\section*{Carrier scattering by donor--acceptor pairs: limits and scaling}

\textbf{Student.} A Fe--B pair in silicon, a donor ion $+e$ beside an acceptor ion $-e$, has no net charge. Why should it scatter a hole at all?

\textbf{Lecturer.} Because the two ions sit at different places, so their scattered waves carry different phases. Let me fix the model. One isotropic parabolic band of mass $m$, elastic scattering in the first Born approximation, linear static screening with inverse length $\beta$, and pairs at random positions that scatter independently. The ions are points. I use SI units, $\epsilon$ is the absolute permittivity, and $q=|\mathbf k'-\mathbf k|$. One ion has $|U(q)|=e^2/[\epsilon(q^2+\beta^2)]$. A pair with separation vector $\mathbf d$ multiplies $|U|^2$ by $|1-e^{i\mathbf q\cdot\mathbf d}|^2=2[1-\cos(\mathbf q\cdot\mathbf d)]$. Averaged over random orientations this is
\begin{equation}
F(qd)=2\left[1-\frac{\sin(qd)}{qd}\right].
\label{F}
\end{equation}

\textbf{Student.} Before you integrate anything, what do dimensions give?

\textbf{Lecturer.} Nearly all of it. Write $1/\tau=N_p v\sigma$ with pair density $N_p$, speed $v=\hbar k/m$ and momentum-transfer cross-section $\sigma$. Dividing the Schr\"odinger equation by $\hbar^2/2m$ leaves the coupling as one length, $a=4\pi\epsilon\hbar^2/(me^2)$, with the potential proportional to $1/a$. The Born cross-section is quadratic in the potential, so
\begin{equation}
\sigma=\frac{1}{a^2k^4}\,f\!\left(kd,\frac{\beta}{k}\right).
\end{equation}
For small $d$ the pair potential is linear in $d$, hence $f\propto(kd)^2$. Without screening, $\sigma\propto d^2/(a^2k^2)$ and $\tau\propto 1/(k\sigma)\propto k\propto E^{1/2}$.

\textbf{Student.} And the number in front?

\textbf{Lecturer.} That takes the golden rule. The density of states per spin is $mk/(2\pi^2\hbar^2)$, and the momentum-loss weight is $1-\cos\theta=q^2/(2k^2)$. Changing the variable from $\cos\theta$ to $u=qd$ gives
\begin{equation}
\frac1\tau=\frac{N_pe^4m}{8\pi\epsilon^2\hbar^3k^3}\,L,\qquad
L=4\int_0^{2kd}\frac{u^3\,[1-\sin u/u]}{(u^2+\beta^2d^2)^2}\,du .
\label{rate}
\end{equation}
Two dimensionless groups control $L$: $kd$ and $b=4k^2/\beta^2$. The third combination follows from them, $\beta d=2kd/\sqrt b$.

\subsection*{Short pairs, weak screening}

\textbf{Lecturer.} Set $\beta=0$ and expand $1-\sin u/u=u^2/6-u^4/120+\dots$. Then
\begin{equation}
L=\frac43k^2d^2\left[1-\frac{(kd)^2}{10}+\dots\right].
\label{small}
\end{equation}
Put the leading term into (\ref{rate}) with $k=\sqrt{2mE}/\hbar$:
\begin{equation}
\tau=\frac{6\sqrt2\,\pi\,\epsilon^2\hbar^2E^{1/2}}{N_pe^4m^{1/2}d^2}.
\label{tau}
\end{equation}

\textbf{Student.} You averaged over all directions. In a crystal the pair axis may have just a few to choose from.

\textbf{Lecturer.} Suppose it lies along each of the four body diagonals equally often. At this order we need the mean of $(\mathbf q\cdot\mathbf d)^2$. The cross terms cancel in the sum over the four axes, which leaves $q^2d^2/3$, the same as for random orientation. So (\ref{tau}) stands.

For Boltzmann statistics, with $x=E/k_BT$, the mobility is $\mu=e\langle\tau\rangle/m$, where the average has weight $x^{3/2}e^{-x}$. Since $\langle x^{1/2}\rangle=8/(3\sqrt\pi)$,
\begin{equation}
\mu_d=\frac{16\sqrt{2\pi}\,\epsilon^2\hbar^2(k_BT)^{1/2}}{N_pe^3m^{3/2}d^2}.
\label{mu}
\end{equation}
Doubling $d$ divides $\mu_d$ by four, and quadrupling $T$ doubles it.

\subsection*{Long pairs}

\textbf{Student.} If I pull the ions apart, (\ref{tau}) says the scattering grows as $d^2$ without end. Two ions can't do that.

\textbf{Lecturer.} They don't, because (\ref{small}) needs $kd\ll1$. Without screening the integral is
\begin{equation}
L=4\left[\ln s+\gamma-1+\frac{\sin s}{s}-\mathrm{Ci}(s)\right],\qquad s=2kd,
\end{equation}
with Euler's constant $\gamma$ and the cosine integral $\mathrm{Ci}$. For large $s$,
\begin{equation}
L=4\left[\ln(2kd)+\gamma-1+\frac{\cos(2kd)}{(2kd)^2}+\dots\right].
\label{large}
\end{equation}
The growth is now logarithmic, and $\tau\propto E^{3/2}/L$.

\textbf{Student.} Then the crossover is where the two leading forms are equal.

\textbf{Lecturer.} Try it. You need $s^2/12=\ln s+\gamma-1$. The difference of the two sides is smallest where $s/6=1/s$, at $s=\sqrt6$, and there it is $\frac32-\gamma-\frac12\ln6=0.0269$. It is positive, so the curves never meet. I take their closest approach as the crossover:
\begin{equation}
kd=\sqrt{3/2},\qquad E_d=\frac{3\hbar^2}{4md^2}.
\label{Ed}
\end{equation}

\textbf{Student.} Where does screening enter for a long pair?

\textbf{Lecturer.} Hold $k$ and $\beta$ fixed and let $d$ grow. The oscillating part of (\ref{rate}) dies out, and integration by parts gives its first remnant:
\begin{equation}
L=2\left[\ln(1+b)-\frac{b}{1+b}\right]+\frac{4\cos(2kd)}{(2kd)^2(1+1/b)^2}+\dots
\label{ions}
\end{equation}
The bracket is the single-ion result, so the first term describes two independent ions. For $b\gg1$ that term becomes $4[\ln(2k/\beta)-\frac12]$. It equals the leading part of (\ref{large}) at
\begin{equation}
\beta d=e^{1/2-\gamma}=0.926.
\label{bd}
\end{equation}
Below this value the partner ion cuts off the Coulomb tail, and above it the mobile carriers do.

\subsection*{Short pairs, any screening}

\textbf{Student.} Screening weakens the potential. For a short pair, does it merely change the prefactor?

\textbf{Lecturer.} It can reverse the energy dependence. For $kd\ll1$ keep $F=q^2d^2/3$ and retain $\beta$. With $t=q^2/\beta^2$ the integral is $\int_0^b t^2(1+t)^{-2}dt$, and
\begin{equation}
L=\frac43k^2d^2\,S(b),\qquad S(b)=1-\frac{2\ln(1+b)}{b}+\frac1{1+b}.
\label{S}
\end{equation}
The two ends are
\begin{equation}
S=1-\frac{2\ln b-1}{b}+\dots\quad(b\gg1),\qquad
S=\frac{b^2}{3}\left(1-\frac{3b}{2}+\dots\right)\quad(b\ll1).
\label{ends}
\end{equation}
In the second case
\begin{equation}
\tau=\frac{9\pi\epsilon^2\hbar^3\beta^4}{8N_pe^4m\,d^2k^3}\propto E^{-3/2},
\end{equation}
and at fixed $\beta$ the mobility varies as $T^{-3/2}$.

Screening reverses the energy dependence for short pairs, as the plot of $(kd)^3/L$ against $kd$ shows; by (\ref{rate}) this quantity is proportional to $\tau$ at fixed $d$ and $N_p$. Each curve has a fixed $\beta d$, equal to 0, 0.1 or 1, and the vertical line marks the crossover (\ref{Ed}) between short and long pairs. Towards small $kd$ the unscreened curve falls while the two screened ones rise, and at the right-hand end all three run close together.

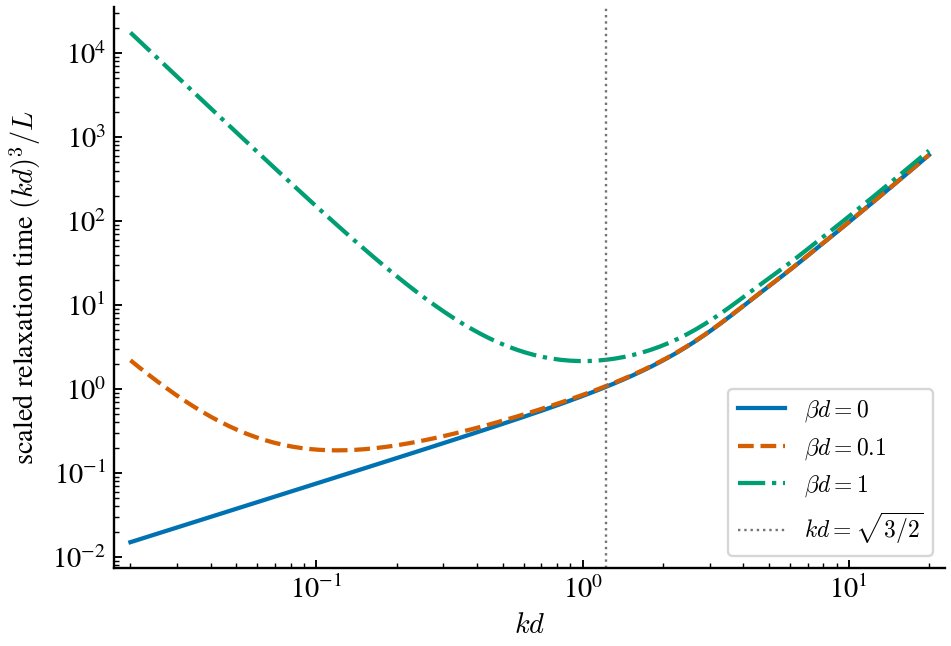

\textbf{Student.} So slow carriers are scattered less, as are fast ones. Then $\tau$ must have a minimum.

\textbf{Lecturer.} It does. At fixed $\beta$, $\tau\propto\sqrt b/S(b)$, which diverges at both ends. Setting its derivative to zero gives $2bS'(b)=S(b)$, with the root $b=5.74$. The leading forms of $S$, namely 1 and $b^2/3$, cross earlier, at $b=\sqrt3$. Here is the map:

\begin{center}
\begin{tabular}{lll}
Regime & Leading $L$ & $\tau$ at fixed $\beta$\\ \hline
$kd\ll1$, $b\gg1$ & $\frac43k^2d^2$ & $E^{1/2}$\\
$kd\ll1$, $b\ll1$ & $\frac49k^2d^2b^2$ & $E^{-3/2}$\\
$kd\gg1$, $\beta d\ll1$ & $4[\ln(2kd)+\gamma-1]$ & $E^{3/2}/L$\\
$kd\gg1$, $\beta d\gg1$ & $2[\ln(1+b)-b/(1+b)]$ & $E^{3/2}/L$
\end{tabular}
\end{center}

\subsection*{Numbers for Fe--B pairs in silicon}

\textbf{Student.} Which corner are the Fe--B pairs in?

\textbf{Lecturer.} The relative permittivity of silicon is 11.7 (300 K, compiled value, Ioffe Institute). The rest is an assumed model: hole mass 0.4 free-electron masses, ion separation 0.25 nm, and one pair and one mobile hole per cube of edge 50 nm. The temperature is 300 K. For nondegenerate holes of density $p$, Debye screening gives $\beta^2=e^2p/(\epsilon k_BT)$, so $1/\beta=45.7$ nm. Let $k_T=\sqrt{2mk_BT}/\hbar$ be the wave number at $E=k_BT$, and $b_T=4k_T^2/\beta^2$. Then
\begin{equation}
k_Td=0.130,\qquad b_T=2268.
\end{equation}
The first is below $\sqrt{3/2}$ and the second above $\sqrt3$, which places the model in the first row of the table.

\textbf{Student.} How far away are the borders?

\textbf{Lecturer.} From (\ref{Ed}), $E_d=2.29$ eV, against $k_BT=25.9$ meV. Or keep the energy at $k_BT$ and stretch the pair: the crossover comes at $d=2.35$ nm. To reach $b=\sqrt3$ at that energy, the screening length would have to shrink to 1.26 nm. The minimum of $\tau$ lies at $E=0.0654$ meV.

\textbf{Student.} And the mobility?

\textbf{Lecturer.} Equation (\ref{tau}) gives $\tau=1.03$ ns at $E=k_BT$, and (\ref{mu}) gives $\mu_d=681$ m$^2$/(V\,s). This is the mobility with pair scattering alone.

\textbf{Student.} That's enormous. Did pairing really matter, or is the impurity density just low?

\textbf{Lecturer.} Compare at equal density. Separate every pair into two independent ions, keep $p$ fixed, and use the same Born formula. At $E=k_BT$ the scattering rate rises by a factor of 600. The density cancels from the prefactor and stays only in the screening. What remains is chiefly the ratio of a logarithm to $(k_Td)^2$.

\textbf{Student.} One last objection. You dropped two corrections. Which one spoils the $T^{1/2}$ law first?

\textbf{Lecturer.} Average both. Since $\tau\propto1/L$, the finite length contributes $(kd)^2/10$ and screening contributes $(2\ln b-1)/b$, each to be weighted with $x^2e^{-x}/2$. The result is
\begin{equation}
\frac{\mu}{\mu_d}=1+\frac{3}{10}(k_Td)^2+\frac{\ln b_T+\frac12-\gamma}{b_T}+\dots
\label{corr}
\end{equation}
Here the two terms are 0.509\% and 0.337\%. Both raise the mobility, but they shift the exponent in opposite directions. At fixed $p$, $k_T^2\propto T$ and $b_T\propto T^2$, so to first order in the corrections
\begin{equation}
\frac{d\ln\mu}{d\ln T}=\frac12+\frac{3}{10}(k_Td)^2-\frac{2(\ln b_T-\frac12-\gamma)}{b_T}.
\end{equation}
The shifts are $+0.00509$ and $-0.00586$, and the exponent is 0.4992.

\textbf{Student.} So screening wins, narrowly, and pulls the exponent below one half.

\textbf{Lecturer.} For these parameters, yes. Lengthen the pair at fixed $T$ and $p$, and the positive term grows as $d^2$ while the screening term stays put. The shifts balance at $d=0.268$ nm.